The shielding correction when chlorine returns during the ion step

An atomic layer etching cycle on silicon has two steps. A chlorine dose turns the surface into a silicon chloride layer, and argon ions then remove that layer during a time t. The ions also sputter bulk silicon, and the synergy is the share of the etch per cycle (EPC) left when this sputtering is taken out. A control run on bare silicon overstates the sputtering, because in the full cycle the chloride shields part of the surface. We derive the correction for this shielding, first assuming that a cleared patch stays bare for the rest of the ion step, and then dropping that assumption.

1. The model

The following premises hold throughout.

• The surface is flat, and a fraction θ of it is covered by chloride. Each dose restores θ = 1 and removes no silicon itself.

• A covered patch contains the silicon of a depth d of crystal, whose number density is n. All etch depths are expressed as depths of crystal.

• The ion flux J is uniform and constant. On a covered patch an ion removes on average Yₘ silicon atoms with their chlorine, and none from the bulk beneath. On a bare patch it sputters Yₛ atoms, with 0 < Yₛ < Yₘ.

• The control run has the same ion flux, ion energy and duration, and no chlorine.

The clearing time τ of the layer, the bare sputter rate r and the yield ratio ρ are then

τ = nd/(JYₘ),  r = JYₛ/n,  ρ = rτ/d = Yₛ/Yₘ.

Measure time by x = t/τ, and define

G(x) = ∫₀ˣ θ(u) du.

The product τG is the time for which an average patch is shielded. Covered area etches at the rate d/τ and gives a depth dG. Bare area gives the actual bulk sputtering B = r(t − τG). Their sum is

EPC = dG + B = d[ρx + (1 − ρ)G].  (1)

The synergy is S = (EPC − B)/EPC. Subtracting the control value rt instead gives S_sub = (EPC − rt)/EPC. The subtraction removes too much by the shielded depth rτG, so it understates S by

ΔS = S − S_sub = rτG/EPC = ρG/[ρx + (1 − ρ)G].  (2)

Equations (1) and (2) hold for any history of the coverage.

2. Where the assumption enters

The assumption enters when we write the equation for θ. If a cleared patch stays bare, there is a loss term and no gain term: dθ/dx = −θ. Marking this case with a subscript 0, we have θ₀ = exp(−x) and G₀ = 1 − exp(−x). Hence

B₀ = r[t − τ(1 − exp(−t/τ))],

ΔS₀ = rτ[1 − exp(−t/τ)]/EPC₀.  (3)

For long steps the shielded depth levels off at rτ, and ΔS₀ approaches rτ/EPC₀. Since EPC₀ keeps growing at the rate r, the correction ΔS₀ falls to zero as τ/t.

3. Letting chlorine return

Now let a constant residual flux Γ of chlorine atoms reach the wafer during the ion step. The atoms stick with probability p on bare patches and do not stick on covered ones. A full layer holds N chlorine atoms per unit area, and a re-covered patch behaves like one made by the dose. Bare area is then re-covered with the rate constant k = pΓ/N. With ε = kτ, the coverage obeys

dθ/dx = −θ + ε(1 − θ),  θ(0) = 1.  (4)

This linear equation has the solution

θ = [ε + exp(−(1 + ε)x)]/(1 + ε),

and integration gives

G = εx/(1 + ε) + [1 − exp(−(1 + ε)x)]/(1 + ε)².  (5)

The coverage now settles at ε/(1 + ε), so the shielded depth keeps growing with the step time. Inserting (5) in (2) shows that, for long steps, ΔS tends to ρε/(ρ + ε) instead of zero.

4. The first correction

Write θ = θ₀ + εθ₁ + R, where R is the remainder beyond first order. The terms of order ε in (4) give

dθ₁/dx = −θ₁ + 1 − exp(−x),  θ₁(0) = 0,

with the solution θ₁ = 1 − (1 + x)exp(−x). Its integral is the first correction to G:

G ≈ G₀ + εg,  g = x − 2 + (x + 2)exp(−x).  (6)

The shielded depth therefore rises by the fraction εg/G₀. For short steps g starts as x³/6. For long steps g approaches x − 2 and the fraction becomes k(t − 2τ). A small ε can thus produce a large relative change if the step is long enough.

The error of (6) can be bounded. Inserting the expansion in (4) leaves dR/dx = −(1 + ε)R − ε²θ₁ with R(0) = 0, so

R = −ε² ∫₀ˣ exp[−(1 + ε)(x − u)] θ₁(u) du.

Because θ₁ rises steadily from zero, this integral lies between 0 and θ₁(x)/(1 + ε). It follows that θ − θ₀ lies between εθ₁/(1 + ε) and εθ₁. Integrating over the step gives

εg/(1 + ε) ≤ G − G₀ ≤ εg.  (7)

At any step length, the term εg overstates the true change by at most the fraction ε/(1 + ε) of itself.

Returning chlorine also raises the EPC in the denominator of (2). The derivative of (2) with respect to G is ρ²x/[ρx + (1 − ρ)G]², so to first order

ΔS ≈ ΔS₀[1 + (εg/G₀)(rt/EPC₀)].  (8)

This expansion requires ε ≪ 1 and an added etch depth, (1 − ρ)dεg, that is small compared with EPC₀. The factor rt/EPC₀ is below 1, so ΔS changes by a smaller fraction than the shielded depth does.

5. Size for a chloride layer under argon ions

Take argon ions of 70 eV. The energy enters through the two yields. All the following parameters are assumed round values, so the results belong to the model and are not measured properties of silicon:

• Layer: n = 5 × 10²² cm⁻³, d = 0.5 nm and N = 2.5 × 10¹⁵ cm⁻².

• Ions: J = 4 × 10¹⁵ cm⁻² s⁻¹, Yₘ = 0.5 and Yₛ = 0.03.

• Residual chlorine: Γ = 10¹⁴ cm⁻² s⁻¹ and p = 0.5.

These give τ = 1.25 s, r = 0.0240 nm/s, ρ = 0.060, k = 0.020 s⁻¹ and ε = 0.025. The table compares three step times, with differences in synergy in percentage points.

Quantity | t = 2 s | t = 5 s | t = 20 s
EPC₀, no return (nm) | 0.423 | 0.581 | 0.950
EPC, from (1) and (5) (nm) | 0.427 | 0.606 | 1.111
Rise in shielded depth, from (6) (%) | 1.02 | 5.37 | 35.0
Rise in shielded depth, from (5) (%) | 1.02 | 5.29 | 34.2
ΔS₀, from (3) (points) | 5.66 | 5.07 | 3.16
ΔS, from (8) (points) | 5.67 | 5.12 | 3.72
ΔS, from (2) and (5) (points) | 5.67 | 5.12 | 3.62

For the 5 s step with returning chlorine, the subtraction gives S_sub = 80.2%, while S = 85.3%. Returning chlorine changes this gap by 0.053 points, about a hundredth of ΔS₀. For the 20 s step the change is 15% of ΔS₀. As the step is lengthened further, ΔS tends to 1.76 points, whereas (3) tends to zero.

The step time t is varied in the figure, which shows the shielding correction with and without returning chlorine at fixed τ = 1.25 s, ρ = 0.060 and ε = 0.025. The curves nearly coincide for steps of a few seconds and then separate, with ΔS₀ falling toward zero and the full ΔS leveling off at 1.76 points. The first-order form (8) stays close to the full result up to about 20 s, but levels off too high for longer steps.

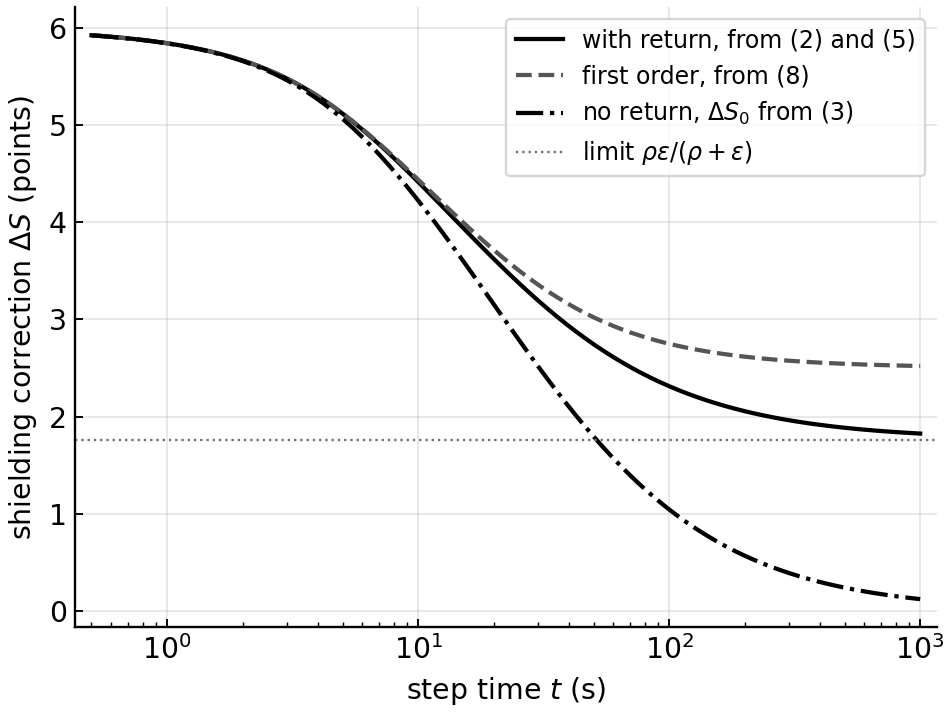

6. Which silicon counts as synergy

S credits all silicon that leaves through the chloride, including the part due to returned chlorine. That part is not self-limiting. The patches made by the dose still disappear as exp(−x) and supply a depth dG₀, while the remainder d(G − G₀) grows without limit.

To credit the dose alone, define S_dose = dG₀/EPC. Equation (1) gives EPC − rt = (1 − ρ)dG, and therefore

S_dose − S_sub = [ρG₀ − (1 − ρ)(G − G₀)]/[ρx + (1 − ρ)G].  (9)

The first term in the numerator is shielding, which makes the subtraction read low. The second is the extra etching by returned chlorine, which makes it read high. They cancel when (G − G₀)/G₀ = ρ/(1 − ρ). With the long-step form k(t − 2τ) for the left side, this happens at

t ≈ 2τ + ρ/[(1 − ρ)k].  (10)

In the model, (10) gives 5.69 s, and the zero of (9) with the full G of (5) lies at 5.62 s. At 2 s the subtraction understates the self-limiting share S_dose by 4.7 points. At 20 s it overstates that share by 11.8 points.